# Appendix A. Response of the collisionless Simon–Hoh threshold to changes in a magnetron discharge

## A.1 The question and the model

A krypton magnetron discharge runs over a niobium target in a magnetic field of 40 mT. A spoke is understood here as a modulation of the plasma density that travels along the closed electron drift path above the target, and its onset is modelled as the linear growth of an azimuthal wave. The question is how the threshold, the growth rate and the phase velocity of that wave respond, in sign and in size, when one condition is changed and the others are held fixed. The conditions to be changed are the magnetic field, the ion species, the density gradient, the electric field, the electron temperature, the wavenumber and the thickness of the layer that the wave occupies.

The drift path, a circle of radius $R$, is unrolled into a slab. The $x$ axis is normal to the target and points towards it, $y$ runs along the path, and $z$ completes a right-handed system. The steady fields and the steady electron density are

$$\mathbf E_0=E\,\hat{\mathbf x},\qquad \mathbf B=-B\,\hat{\mathbf z},\qquad n_0\propto e^{x/L_n},$$

with $B>0$. The field $E$ and the gradient length $L_n$ carry signs, so $EL_n>0$ means that $\mathbf E_0$ and $\nabla n_0$ are parallel. Units are SI, $e$ is the positive elementary charge, and the electron temperature $T_e$ is an energy. The results hold under the following premises.

1. $E$, $B$ and $L_n$ are uniform. The perturbations are small, electrostatic and independent of $z$.
2. There are no collisions and no ionisation.
3. The electrons are an isothermal fluid with scalar pressure and no inertia, and they move in the plane normal to $\mathbf B$.
4. The ions are cold, singly charged and of mass $M$, and they feel no magnetic force. Their background is frozen: they are at rest in the unperturbed state, and their acceleration by $\mathbf E_0$ is left out on the time scale of the wave.
5. The plasma is quasineutral.
6. The wave is local and purely azimuthal. The relative density perturbation $N=n_1/n_0$, the potential perturbation $\phi$ and the azimuthal ion velocity $V$ vary as $\exp(iky-i\omega t)$, where $k=m/R$ and the mode number $m$ is a positive integer.

Section A.5 extends premise 4 to several ion species, and Section A.8 relaxes premise 6.

## A.2 Dispersion relation and threshold

With $\mathbf E$ the total electric field, the electron force balance is $en(\mathbf E+\mathbf v_e\times\mathbf B)+T_e\nabla n=0$. Its solution normal to $\mathbf B$ is

$$\mathbf v_e=\frac{\mathbf E\times\mathbf B}{B^2}+\frac{T_e}{en}\,\frac{\nabla n\times\mathbf B}{B^2}.\tag{1}$$

In a uniform magnetic field the particle flux belonging to the second term has no divergence, because $\nabla n$ has no curl. The first term has no divergence because $\mathbf E$ has no curl. Electron continuity therefore states that the density is carried along by the $\mathbf E\times\mathbf B$ drift. That drift has the steady part $v_0=E/B$ along $y$, and the wave adds the component $\partial_y\phi/B$ along $x$, which moves electrons across the density gradient. To first order,

$$\partial_tN+v_0\,\partial_yN+\frac{\partial_y\phi}{BL_n}=0.\tag{2}$$

By quasineutrality the ions have the same $N$. Their continuity equation and equation of motion are

$$\partial_tN+\partial_yV=0,\qquad \partial_tV=-\frac eM\,\partial_y\phi.\tag{3}$$

Subtracting the first of these from Eq. (2), and using $k\ne0$, gives the potential that keeps the two densities equal:

$$\phi=-EL_nN+BL_nV.\tag{4}$$

The two terms act differently. For $EL_n>0$ the first puts a potential minimum on each density crest, so that ions fall towards the crest and raise it. The second, taken alone, turns the equation of motion into $\partial_tV+\Omega L_n\partial_yV=0$, which shifts the pattern without amplifying it. Here $\Omega=eB/M$ has the form of an ion cyclotron frequency, but its factor $B$ comes from the electron response.

Write $u=\omega/k$. Equations (3) give $V=uN$ and $uV=e\phi/M$, and inserting Eq. (4) yields

$$u^2-\Omega L_nu+\frac{eEL_n}{M}=0,\qquad u=\frac{\Omega L_n}{2}\pm\sqrt{\left(\frac{\Omega L_n}{2}\right)^2-\frac{eEL_n}{M}}.\tag{5}$$

Call $eEL_n/M$ the *drive* and $(\Omega L_n/2)^2$ the *offset*. When the drive exceeds the offset, the roots are complex conjugates and one of them grows. Division of this inequality by the positive quantity $eL_n^2/M$ gives the collisionless Simon–Hoh criterion,

$$\boxed{\;\frac{E}{L_n}>G_c\equiv\frac{eB^2}{4M}\;}\tag{6}$$

Since $G_c$ is positive, growth requires $\mathbf E_0$ and $\nabla n_0$ to be parallel. The criterion contains neither $T_e$ nor $k$.

Unless a reversal is stated, $E$ and $L_n$ are both positive from here on. The distance from threshold is measured by

$$S=\frac{E}{L_nG_c}=\frac{4ME}{eB^2L_n}=\frac{4v_0}{\Omega L_n}.\tag{7}$$

For $S>1$ the growth rate $\gamma=\operatorname{Im}\omega$ and the phase velocity $u_r=\operatorname{Re}u$ of the growing wave are

$$\gamma=k\sqrt{\frac{eEL_n}{M}-\left(\frac{\Omega L_n}{2}\right)^2}=kv_0\,\frac{2\sqrt{S-1}}{S},\qquad u_r=\frac{\Omega L_n}{2}=\frac{2v_0}{S}.\tag{8}$$

The wave travels in the direction of the $\mathbf E\times\mathbf B$ drift. It is slower than that drift for $S>2$ and faster for $1<S<2$.

## A.3 Rules of response and two reference states

Differentiation of Eqs. (6)–(8) gives the logarithmic derivative of each quantity with respect to each parameter. An entry is the percentage change of the quantity per one per cent change of the parameter, to first order.

| Parameter | $G_c$ | $S$ | $u_r$ | $\gamma$ |
|---|---|---|---|---|
| $B$ | $2$ | $-2$ | $1$ | $-\dfrac{1}{S-1}$ |
| $M$ | $-1$ | $1$ | $-1$ | $-\dfrac{S-2}{2(S-1)}$ |
| $L_n$ | $0$ | $-1$ | $1$ | $\dfrac{S-2}{2(S-1)}$ |
| $E$ | $0$ | $1$ | $0$ | $\dfrac{S}{2(S-1)}$ |
| $k$ | $0$ | $0$ | $0$ | $1$ |

The responses of $\gamma$ to $M$ and to $L_n$ change sign at $S=2$. There the factor $2\sqrt{S-1}/S$ in Eq. (8) takes its maximum value of 1, so that $\gamma\le kv_0$.

A finite change of $M$ or $L_n$ leaves $v_0$ fixed and multiplies $S$ by some factor $s$. With primes marking the changed values, and provided that $S$ and $sS$ both exceed 1,

$$\frac{\gamma'}{\gamma}=\frac1s\sqrt{\frac{sS-1}{S-1}},\qquad \frac{u_r'}{u_r}=\frac1s.\tag{9}$$

The ratio of growth rates tends to $s^{-1/2}$ for large $S$, and it equals 1 at $S=1+1/s$. A change with $s>1$ thus raises the growth rate if $S<1+1/s$ and lowers it if $S>1+1/s$. For $s<1$ the signs are reversed.

The calculations use the masses 83.798 amu for krypton, 39.948 amu for argon and 92.906 amu for niobium, each ion being given the mass of its atom. For $\mathrm{Kr}^+$ at 40 mT,

- $\Omega$ = 4.61 × 10⁴ s⁻¹,
- $G_c$ = 461 V/m².

The remaining parameters are assumed, and the results that rest on them belong to the model discharge. They are a gradient length $L_n$ = 20 mm, a path radius $R$ = 50 mm and a mode number $m$ = 30. These give $k$ = 600 m⁻¹, a critical field $E_c=G_cL_n$ = 9.21 V/m and a phase velocity $u_r$ = 461 m/s. Two values of the electric field are assumed, one on each side of $S=2$.

| Quantity | State I | State II |
|---|---|---|
| $E$ (V/m), assumed | 1000 | 12 |
| $S$ | 109 | 1.30 |
| $v_0$ (km/s) | 25 | 0.300 |
| $\gamma$ (s⁻¹) | 2.87 × 10⁶ | 1.52 × 10⁵ |
| $\partial\ln\gamma/\partial\ln M$ | −0.495 | 1.15 |

In state I the drive is more than a hundred times the offset. In state II it exceeds the offset by less than a half.

Equation (8) makes $\gamma/(kv_0)$ and $u_r/v_0$ functions of $S$ alone, so a change of $M$ or $L_n$ at fixed $k$ and $v_0$ moves a state along the curves in the figure. The growth rate rises steeply from zero at $S=1$, peaks at $S=2$, where the wave travels with the electron drift, and then falls towards $2/\sqrt S$, the result without the offset. State II, at $S$ = 1.30, lies on the rising side and state I, at $S$ = 109, on the falling side, which is why their growth rates respond to a small change of mass or gradient length with opposite signs.

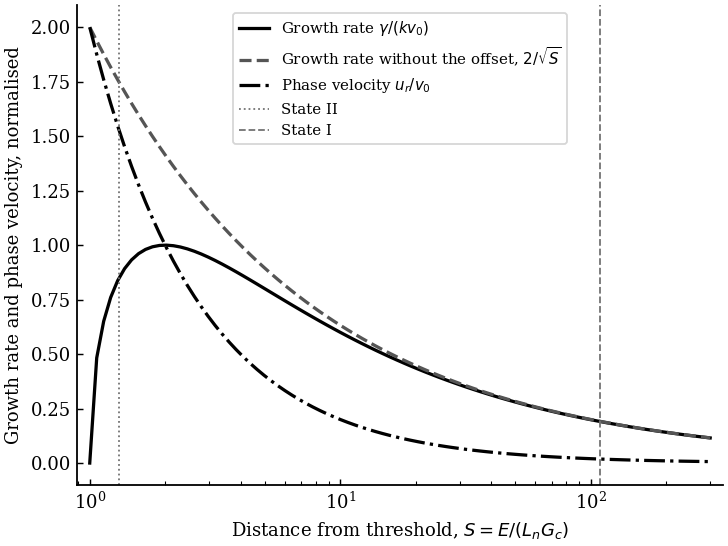

In premise 4, the neglect of the magnetic force requires $|\omega|\gg\Omega$, and the neglect of the acceleration by $\mathbf E_0$ requires $|\omega|\gg\nu$, where $\nu=\sqrt{eE/(ML_n)}$ sets the rate at which an ion would fall through one gradient length. The product of the roots in Eq. (5) gives $|\omega|=k\sqrt{eEL_n/M}$ for a growing wave. Hence $|\omega|/\nu=kL_n$, which is 12 in both states. Likewise $|\omega|/\Omega=kL_n\sqrt S/2$, which is 62.5 in state I and 6.85 in state II.

## A.4 The magnetic field is doubled

**Reasoning.** The drive does not contain $B$, while the offset grows as $B^2$. Doubling the field therefore quadruples the threshold and lowers the growth rate. The phase velocity doubles, although the electron drift $v_0$ is halved. Measured in units of the original offset, $\gamma^2/k^2$ falls from $S-1$ to $S-4$. In state I this is a small loss, and $\gamma$ should fall by about the fraction $3/[2(S-1)]$, or 1.39 %. In state II, where $S<4$, growth should stop.

**Calculation.** At 80 mT the threshold is 1840 V/m². In state I, Eq. (8) gives a growth rate lower by 1.40 % and a phase velocity of 921 m/s. State II moves to $S'$ = 0.326 and is stable.

Setting $S'=1$ gives the magnetic field at which growth stops, $B_c=B\sqrt S$. It is 417 mT for state I and 45.7 mT for state II.

## A.5 The ions are changed

Let ion species $j$ have charge $Z_je$ and mass $M_j$, and let it carry a uniform fraction $f_j$ of the positive charge, with $\sum_jf_j=1$. Equations (3), written for that species, give $N_j=Z_je\phi/(M_ju^2)$. Quasineutrality reads $N=\sum_jf_jN_j$. Equations (5)–(9) therefore hold for the mixture if $M$ is replaced by the effective mass defined by

$$\frac1{M_{\rm eff}}=\sum_j\frac{f_jZ_j}{M_j}.\tag{10}$$

A change from pure $\mathrm{Kr}^+$ to any other composition has $s=M_{\rm eff}/M_{\rm Kr}$. It divides both the threshold and the phase velocity by $s$.

### Argon replaces krypton

**Reasoning.** The drive varies as $1/M$ and the offset as $1/M^2$. A lighter ion raises both, the offset by the larger factor, so the threshold rises. With $s$ = 0.477, state I remains dominated by the drive, and its growth rate should rise by about the factor $s^{-1/2}$ = 1.448. In state II the product $sS$ is below 1, so growth should stop.

**Calculation.** The threshold becomes 966 V/m². In state I, Eq. (9) gives $\gamma'/\gamma$ = 1.441, and the phase velocity is 966 m/s. State II moves to $S'$ = 0.621 and is stable. The same change of gas thus speeds up the growth in one state and removes it in the other.

### Ions of the target replace krypton

**Reasoning.** Suppose that sputtered niobium supplies all the ions as $\mathrm{Nb}^+$. The mass rises by the factor $s$ = 1.109, so the threshold falls. The growth rate responds with opposite signs on the two sides of $S=1+1/s$ = 1.90. State I lies above this value, and its growth rate should fall by about $1-s^{-1/2}$, or 5.03 %. State II lies below it, and its growth rate should rise. The derivative $\partial\ln\gamma/\partial\ln M$ decreases as $S$ increases, so raising $s$ to the power of its initial value gives an upper bound on the rise, 12.6 %.

**Calculation.** The threshold becomes 415 V/m², a fall of 9.80 %. By Eq. (9) the growth rate falls by 4.98 % in state I and rises by 9.27 % in state II.

### The niobium ions are doubly charged

**Reasoning.** Equation (10) depends on mass per charge. By that measure $\mathrm{Nb}^{2+}$ is lighter than $\mathrm{Kr}^+$, with $s$ = 0.554, so the response should have the signs found for argon. The growth rate of state I should rise by about the factor $s^{-1/2}$ = 1.343.

**Calculation.** The threshold becomes 831 V/m². State I has $\gamma'/\gamma$ = 1.338, and state II is stable, with $S'$ = 0.722.

Because the two charge states shift the threshold in opposite directions, one mixture of them leaves it unchanged. If $\mathrm{Nb}^{2+}$ carries the fraction $f$ of the niobium charge, Eq. (10) gives $1/M_{\rm eff}=(1+f)/M_{\rm Nb}$ for the niobium ions. This equals $1/M_{\rm Kr}$ at $f=M_{\rm Nb}/M_{\rm Kr}-1$ = 0.109. Niobium of that composition can replace any part of the krypton without changing the roots of Eq. (5).

## A.6 The density gradient or the electric field is changed

### The gradient length is halved

**Reasoning.** The threshold $G_c$ does not contain $L_n$, so the critical field $E_c=G_cL_n$ is halved and $S$ is doubled. By Eq. (4), however, a crest of given relative height now carries half the potential through the term $-EL_nN$. The drive is halved and the offset is quartered. In state I the drive dominates, and the steeper profile should grow more slowly, by about the factor $1/\sqrt2$. With $s=2$ the response changes sign at $S=3/2$. State II lies below this value, so its growth rate should rise. The bound $\gamma\le kv_0$ limits that rise to the factor $S/(2\sqrt{S-1})$ = 1.18.

**Calculation.** The critical field falls to 4.61 V/m and the phase velocity to 230 m/s. Equation (9) gives $\gamma'/\gamma$ = 0.709 in state I and 1.15 in state II.

### The electric field is doubled

**Reasoning.** The drive doubles and the offset is unchanged. The threshold $G_c$ and the phase velocity stay as they were, although the electrons drift twice as fast. From Eq. (8),

$$\left(\frac{\gamma'}{\gamma}\right)^2=\frac{2S-1}{S-1}=2+\frac1{S-1}.\tag{11}$$

The growth rate should rise by slightly more than $\sqrt2$ in state I. It should more than double in state II, where $S<3/2$.

**Calculation.** The ratio $\gamma'/\gamma$ is 1.417 in state I and 2.30 in state II.

### The electric field is reversed

**Reasoning.** With the density profile unchanged, the drive becomes negative. The first term of Eq. (4) now puts a potential maximum on each crest, which pushes ions away from it. The radicand in Eq. (5) is positive for any strength of the reversed field, so both states should become stable.

**Calculation.** In terms of the original $S$, the roots are $u=(\Omega L_n/2)(1\pm\sqrt{1+S})$. For state I they are 5.28 km/s and −4.36 km/s, two waves of constant amplitude that travel in opposite directions.

If $E$ and $L_n$ are reversed together, the drive and the offset both keep their values. The growth rate is then unchanged and the direction of travel reverses.

## A.7 The electron temperature or the mode number is doubled

**Reasoning.** The temperature enters Eq. (1) through the pressure term, whose flux has no divergence and changes no density. At fixed $E$, $B$ and $L_n$, doubling $T_e$ should have no effect. Every term in Eqs. (2) and (3) contains one derivative, with respect to either $t$ or $y$. Halving the wavelength therefore halves the time scale and leaves velocities unchanged. Doubling $m$ should double $\gamma$ and leave $G_c$ and $u_r$ as they were.

**Calculation.** Introduce the ion sound speed $c_s=\sqrt{T_e/M}$ and the drift frequency $\omega_*=kT_e/(eBL_n)$. The electron and ion responses of Eqs. (2) and (3) become

$$N=\frac{\omega_*}{\omega-kv_0}\,\frac{e\phi}{T_e},\qquad N=\frac{k^2c_s^2}{\omega^2}\,\frac{e\phi}{T_e}.\tag{12}$$

Equating them gives a quadratic in $\omega$ whose roots are complex for $4kv_0\omega_*>k^2c_s^2$. Both sides of this inequality are proportional to $k^2T_e$, and cancelling that factor returns Eq. (6). With $m$ = 60, Eq. (8) gives growth rates of 5.73 × 10⁶ s⁻¹ in state I and 3.04 × 10⁵ s⁻¹ in state II.

All purely azimuthal modes of the model cross the threshold together, and above it $\gamma$ is proportional to $m$. Premises 1–6 therefore select no preferred number of spokes.

## A.8 The wave is confined to a layer

Premise 6 is now relaxed by requiring $\phi$ to vanish on the planes $x=0$ and $x=d$, with an assumed thickness $d$ = 20 mm.

**Reasoning.** The electron equation (2) is unchanged, because the added drift $-\partial_x\phi/B$ points along $y$, where the background is uniform. The ions can now converge on a crest along $x$ as well as along $y$. A given potential compresses them more strongly, as if they were lighter. The threshold should rise, and the growth rate should rise in state I and fall in state II.

**Calculation.** With the ion velocity $\mathbf v_i=-ie\nabla\phi/(M\omega)$, the continuity equation $-i\omega n_1+\nabla\cdot(n_0\mathbf v_i)=0$ gives

$$N=-\frac{e}{M\omega^2}\left(\partial_x^2\phi+\frac{\partial_x\phi}{L_n}-k^2\phi\right).\tag{13}$$

The lowest eigenfunction of the bracket that meets the boundary conditions is $\phi\propto e^{-x/(2L_n)}\sin(\pi x/d)$. For it the bracket equals $-\kappa k^2\phi$, where

$$\kappa=1+\frac1{k^2}\left(\frac{\pi^2}{d^2}+\frac1{4L_n^2}\right).\tag{14}$$

Confinement thus replaces $M$ by $M/\kappa$. The criterion becomes $E/L_n>\kappa G_c$, and Eq. (9) applies with $s=1/\kappa$. Eigenfunctions with more nodes have larger $\kappa$ and higher thresholds.

For the assumed layer $\kappa$ = 1.070, and the threshold is 493 V/m². The first-order rule for the mass predicts a rise in $\gamma$ of 3.5 % in state I and a fall of 8.1 % in state II. Equation (9) gives a rise of 3.4 % and a fall of 9.3 %.

Since $\kappa$ contains $k$, the threshold of a confined wave depends on the wavenumber. Growth requires $\kappa<S$, that is,

$$m>R\sqrt{\frac{\pi^2/d^2+1/(4L_n^2)}{S-1}}.\tag{15}$$

In state II the right-hand side is 14.5, and modes with smaller $m$ are stable. The independence of wavenumber in Eq. (6) is thus a property of the purely azimuthal wave.

## A.9 The responses compared

Each entry is the changed value divided by the reference value. The phase velocity is that of the growing wave.

| Change | Threshold on $E/L_n$ | Phase velocity | $\gamma$, state I | $\gamma$, state II |
|---|---|---|---|---|
| $B$ doubled | 4 | 2 | 0.986 | stable |
| $\mathrm{Ar}^+$ ions | 2.10 | 2.10 | 1.44 | stable |
| $\mathrm{Nb}^+$ ions | 0.902 | 0.902 | 0.950 | 1.09 |
| $\mathrm{Nb}^{2+}$ ions | 1.80 | 1.80 | 1.34 | stable |
| $L_n$ halved | 1 | 1/2 | 0.709 | 1.15 |
| $E$ doubled | 1 | 1 | 1.42 | 2.30 |
| $E$ reversed | 1 | no growing wave | stable | stable |
| $T_e$ doubled | 1 | 1 | 1 | 1 |
| $m$ doubled | 1 | 1 | 2 | 2 |
| Confinement to the layer | 1.07 | 1.07 | 1.03 | 0.907 |

A change in the strength of either field moves $S$ and $\gamma$ in the same direction. A small change of ion mass, gradient length or confinement does so for $1<S<2$ and moves them in opposite directions for $S>2$. In state I, heavier ions or a steeper profile therefore take the discharge further above threshold and make the wave grow more slowly.